# Nitrogen and a distant partner: what the spin setting does

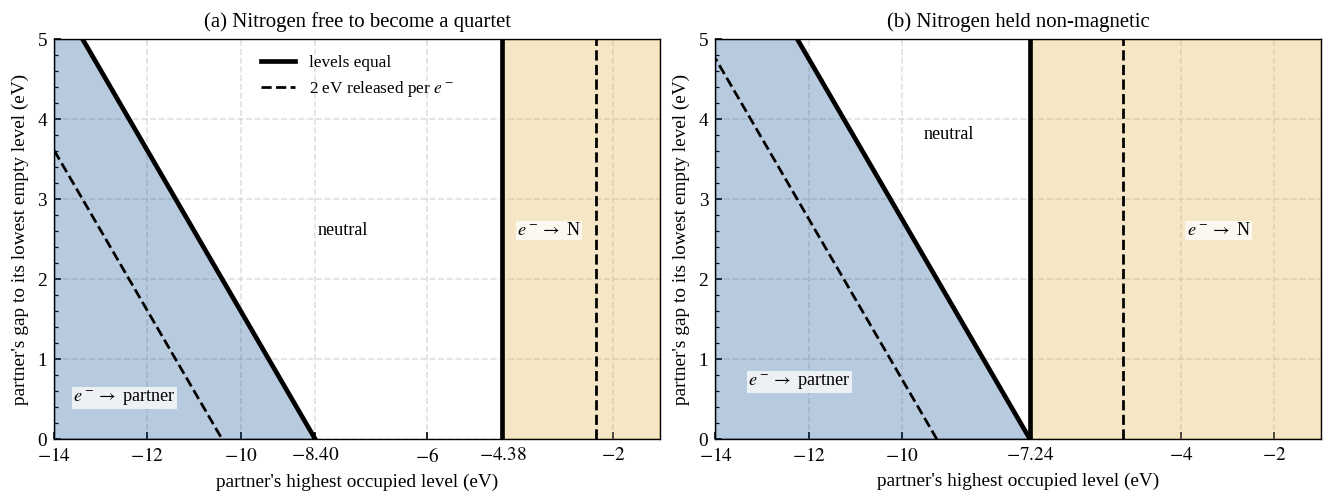

LSDA levels, two atoms far apart. The white region in (b) closes to a point at the bottom. In (a) it stays open. Why?

Idea: neutrality survives while neither atom has an occupied level above the other's vacancy. The white width should then be the partner's gap plus nitrogen's own. Held non-magnetic, nitrogen has one half-filled 2p level that both gives and accepts, so its own gap is zero. As a quartet, its filled spin-up and empty spin-down levels are separate.

Test along the line at gap 3 eV:

- (b): white from about −10.2 to −7.2 eV, width 3.0 eV. All partner.
- (a): white from about −11.4 to −4.4 eV, width 7.0 eV. Left for nitrogen: $7.0-3.0=4.0$ eV.

The white stretch along the bottom edge of (a), where the partner's gap is zero, has just this length. The idea holds.

Now put a partner at −6 eV, gap 3 eV, and find it in both panels. Only the spin setting differs, yet the colour changes. In (b) the transfer starts by releasing $-6.0-(-7.2)=1.2$ eV per electron. That is only the initial rate, since the levels shift as charge moves.

Before pulling a nitride apart on the computer: free the spin, then still check the partner's levels.